## Problem

A data vector $y$ depends linearly on parameters of interest $\theta=(\theta_1,\dots,\theta_p)^T$ and on one nuisance parameter $\varphi$. The nuisance parameter is either floated together with $\theta$ or fixed at a value that is wrong by $b$.

1. Show that fixing gives a lower mean squared error for every $\theta_j$ whose floated estimate is correlated with that of $\varphi$ if and only if $|b|<\sigma_\varphi$. Here $\sigma_\varphi$ is the standard deviation of the floated estimate of $\varphi$.
2. Apply the result to the buried-interface roughness in X-ray reflectometry of a model metal film of the kind of a Co film on a substrate.

## Premises and conventions

**Linear model.** Parameters are measured from the linearisation point, and the constant part of the signal has been subtracted:
$$y=X\theta^*+g\varphi^*+\varepsilon .$$
Stars mark true values. The matrix $X$ holds the sensitivities to $\theta$, and the column $g$ holds those to $\varphi$. The columns of $X$ and $g$ together are linearly independent.

**Noise and weights.** The noise has mean zero and a known, positive definite covariance matrix $V$. Both fits minimise the weighted sum of squares with weight matrix $W=V^{-1}$.

**Fixed value.** The nuisance parameter is fixed at $\varphi_0=\varphi^*+b$, where $b$ is a constant that does not depend on the noise.

**Error measure.** The mean squared error (MSE) of an estimate is the noise average of its squared deviation from the true value. It equals variance plus squared bias.

Hats mark floated estimates and tildes mark estimates with $\varphi$ fixed. Define
$$M=X^TWX,\qquad m=X^TWg,\qquad \gamma=g^TWg,\qquad h=M^{-1}m .$$
$M$ is invertible because the columns of $X$ are independent and $W$ is positive definite.

## Solution, part 1

### Step 1: the fit with $\varphi$ fixed

Setting the gradient of $(y-X\theta-g\varphi_0)^TW(y-X\theta-g\varphi_0)$ with respect to $\theta$ to zero gives
$$\tilde\theta=M^{-1}X^TWy-h\varphi_0 .$$
Insert the linear model and $\varphi_0=\varphi^*+b$. The terms in $\varphi^*$ cancel:
$$\tilde\theta=\theta^*-hb+M^{-1}X^TW\varepsilon .$$
The bias is therefore $-hb$. Since $WVW=W$, the covariance matrix is
$$M^{-1}X^TWVWXM^{-1}=M^{-1}.$$
Hence
$$\mathrm{MSE}(\tilde\theta_j)=(M^{-1})_{jj}+h_j^2b^2. \tag{1}$$

### Step 2: the floated nuisance parameter

With both parameter sets free, the normal equations are
$$M\hat\theta+m\hat\varphi=X^TWy,\qquad m^T\hat\theta+\gamma\hat\varphi=g^TWy .$$
The first gives $\hat\theta=M^{-1}X^TWy-h\hat\varphi$. Substitution into the second, with $m^TM^{-1}=h^T$, gives
$$(\gamma-m^Th)\,\hat\varphi=(g-Xh)^TWy .$$
Let $r=g-Xh$. This is the part of $g$ that the columns of $X$ cannot imitate, because
$$X^TWr=m-Mh=0. \tag{2}$$
Let $D=r^TWr$. By (2), $D=r^TWg=\gamma-m^Th$. Linear independence makes $r\neq0$, so $D>0$.

Insert the linear model into $\hat\varphi=r^TWy/D$. The term in $\theta^*$ vanishes by (2), and the coefficient of $\varphi^*$ is $r^TWg/D=1$:
$$\hat\varphi=\varphi^*+\frac{r^TW\varepsilon}{D},\qquad
\sigma_\varphi^2=\frac{r^TWVWr}{D^2}=\frac1D. \tag{3}$$

### Step 3: the floated parameters of interest

Inserting (3) and the linear model into the expression for $\hat\theta$ gives
$$\hat\theta=\theta^*+M^{-1}X^TW\varepsilon-h\,\frac{r^TW\varepsilon}{D}.$$
This estimate is unbiased. The two noise terms are uncorrelated, since by (2)
$$M^{-1}X^TWVWr=M^{-1}X^TWr=0 .$$
Their variances therefore add:
$$\mathrm{MSE}(\hat\theta_j)=(M^{-1})_{jj}+h_j^2\sigma_\varphi^2. \tag{4}$$
The same orthogonality leaves one contribution to the covariance with $\hat\varphi$:
$$\mathrm{Cov}(\hat\theta_j,\hat\varphi)=-h_j\sigma_\varphi^2. \tag{5}$$

### Step 4: comparison

Subtract (4) from (1):
$$\boxed{\;\mathrm{MSE}(\tilde\theta_j)-\mathrm{MSE}(\hat\theta_j)=h_j^2\,(b^2-\sigma_\varphi^2)\;} \tag{6}$$
By (5), $\hat\theta_j$ and $\hat\varphi$ are correlated if and only if $h_j\neq0$. For each such parameter the sign of (6) is the sign of $b^2-\sigma_\varphi^2$. Fixing gives the lower MSE if and only if $|b|<\sigma_\varphi$, the two fits tie at $|b|=\sigma_\varphi$, and floating gives the lower MSE if $|b|>\sigma_\varphi$. The threshold does not depend on $j$. For an uncorrelated parameter, $h_j=0$ and the two errors are equal.

### Step 5: relative form

Let $\sigma_j^2=\mathrm{MSE}(\hat\theta_j)$, and let $\rho_j$ be the correlation coefficient of $\hat\theta_j$ and $\hat\varphi$. From (5), $\rho_j=-h_j\sigma_\varphi/\sigma_j$. Dividing (6) by $\sigma_j^2$ gives
$$\frac{\mathrm{MSE}(\tilde\theta_j)-\mathrm{MSE}(\hat\theta_j)}{\sigma_j^2}=\rho_j^2\left(\frac{b^2}{\sigma_\varphi^2}-1\right). \tag{7}$$
At a given ratio $|b|/\sigma_\varphi$, the relative change of the MSE is proportional to $\rho_j^2$. For $\rho_j\neq0$ it is negative if the ratio is below 1 and positive if the ratio is above 1.

The threshold $\sigma_\varphi=1/\sqrt D$ belongs to the fit in which $\theta$ is floated too. If $\theta$ were known, the standard deviation of $\varphi$ would be $1/\sqrt\gamma$. Since $D=\gamma-m^TM^{-1}m\le\gamma$, that value cannot exceed $\sigma_\varphi$.

## Solution, part 2

### Reflectivity model

Let $q$ be the momentum transfer normal to the film. The film has thickness $d$ and scattering length density $\rho_f$, and the substrate has scattering length density $\rho_s$. The model uses the Born approximation, real scattering length densities and Gaussian roughness: $t$ at the surface and $s$ at the buried interface. Each interface contributes its density step times a roughness factor and a phase factor. The steps are $\rho_f$ at the surface and $\rho_s-\rho_f=-\kappa\rho_f$ at the buried interface, with $\kappa=1-\rho_s/\rho_f$. With
$$A=e^{-q^2t^2/2},\qquad B=\kappa e^{-q^2s^2/2},$$
the reflected intensity is proportional to $q^{-4}Y$, where
$$Y=|A-Be^{iqd}|^2=A^2+B^2-2AB\cos qd .$$
The fitted signal is $\ln(q^4\times\text{intensity})=a+\ln Y$, with numerical values of $q$ in nm$^{-1}$. The constant $a$ contains the unknown incident intensity and is floated.

The parameters of interest are $\theta=(a,\kappa,d,t)$, and the nuisance parameter is $\varphi=s$.

### Sensitivities

Define $u=2B(B-A\cos qd)/Y$. Differentiation of the signal gives
$$\frac{\partial}{\partial a}=1,\qquad \frac{\partial}{\partial\kappa}=\frac u\kappa,\qquad \frac{\partial}{\partial d}=\frac{2qAB\sin qd}{Y},$$
$$\frac{\partial}{\partial t}=-q^2t\,(2-u),\qquad \frac{\partial}{\partial s}=-q^2s\,u .$$
The first four fill the columns of $X$, and the last fills $g$. The columns for $\kappa$ and $s$ share the factor $u$ and differ in their dependence on $q$ through the factor $q^2$.

### Numbers

The linearisation point has the assumed values $\kappa=$ 0.7, $d=$ 20 nm, $t=$ 0.3 nm and $s=$ 0.5 nm. The signal is sampled at 61 equally spaced points from $q=$ 1 nm$^{-1}$ to 4 nm$^{-1}$. The noise is independent from point to point, with an assumed standard deviation $\tau=$ 0.1 of the logarithmic signal, so $W$ is the unit matrix divided by $\tau^2$.

Equation (3) gives the threshold
$$\sigma_s=\frac1{\sqrt D}=\text{0.0113 nm}.$$
With the other four parameters known, the standard deviation would be $1/\sqrt\gamma=$ 0.00675 nm.

Two fixed values of the roughness are compared, wrong by $b_1=$ 0.005 nm and $b_2=$ 0.02 nm. They satisfy $b_1<\sigma_s<b_2$. The last two columns give the relative change of the MSE from equation (7).

| Parameter | Floated standard deviation | Correlation with $s$ | Change for $b_1$ | Change for $b_2$ |
|---|---|---|---|---|
| $a$ | 0.0240 | 0.129 | −0.0134 | 0.0357 |
| $\kappa$ | 0.0206 | 0.768 | −0.474 | 1.26 |
| $d$ | 0.00864 nm | −0.0647 | −0.00337 | 0.00898 |
| $t$ | 0.00482 nm | 0.150 | −0.0180 | 0.0481 |

All four changes are negative for $b_1$ and positive for $b_2$, as (6) requires. For the contrast $\kappa$, the root mean squared error is 0.0206 with $s$ floated, 0.0149 with $s$ wrong by $b_1$, and 0.0310 with $s$ wrong by $b_2$.

Fixing $s$ gives a smaller root mean squared error of $\kappa$ than floating it for $|b|<\sigma_s$, and a larger one for $|b|>\sigma_s$. The figure plots both errors against $|b|$, with the linearisation point held at $\kappa=$ 0.7, $d=$ 20 nm, $t=$ 0.3 nm and $s=$ 0.5 nm, and the noise at $\tau=$ 0.1. The error with $s$ fixed rises with $|b|$ and crosses the constant floated level at $\sigma_s=$ 0.0113 nm.

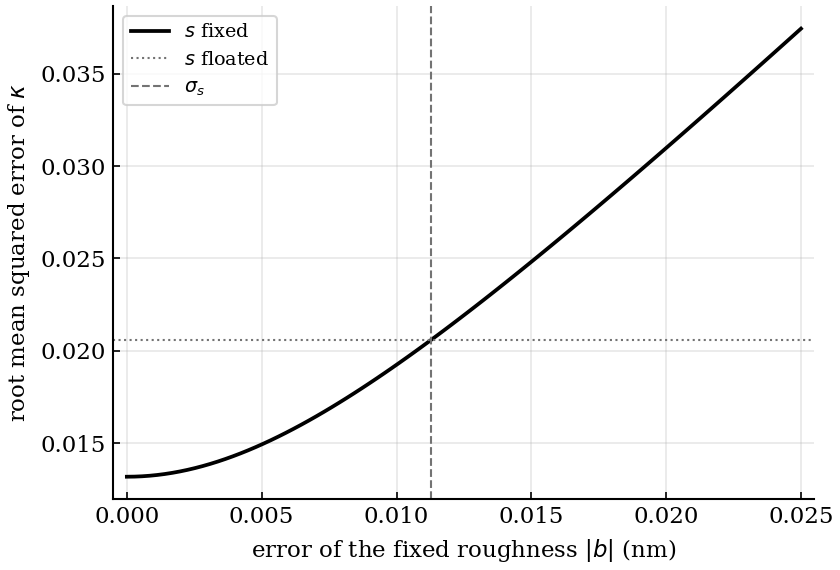

**Answer.** In this linearised film model, fixing the buried-interface roughness lowers the MSE of $a$, $\kappa$, $d$ and $t$ if and only if the fixed value is wrong by less than 0.0113 nm.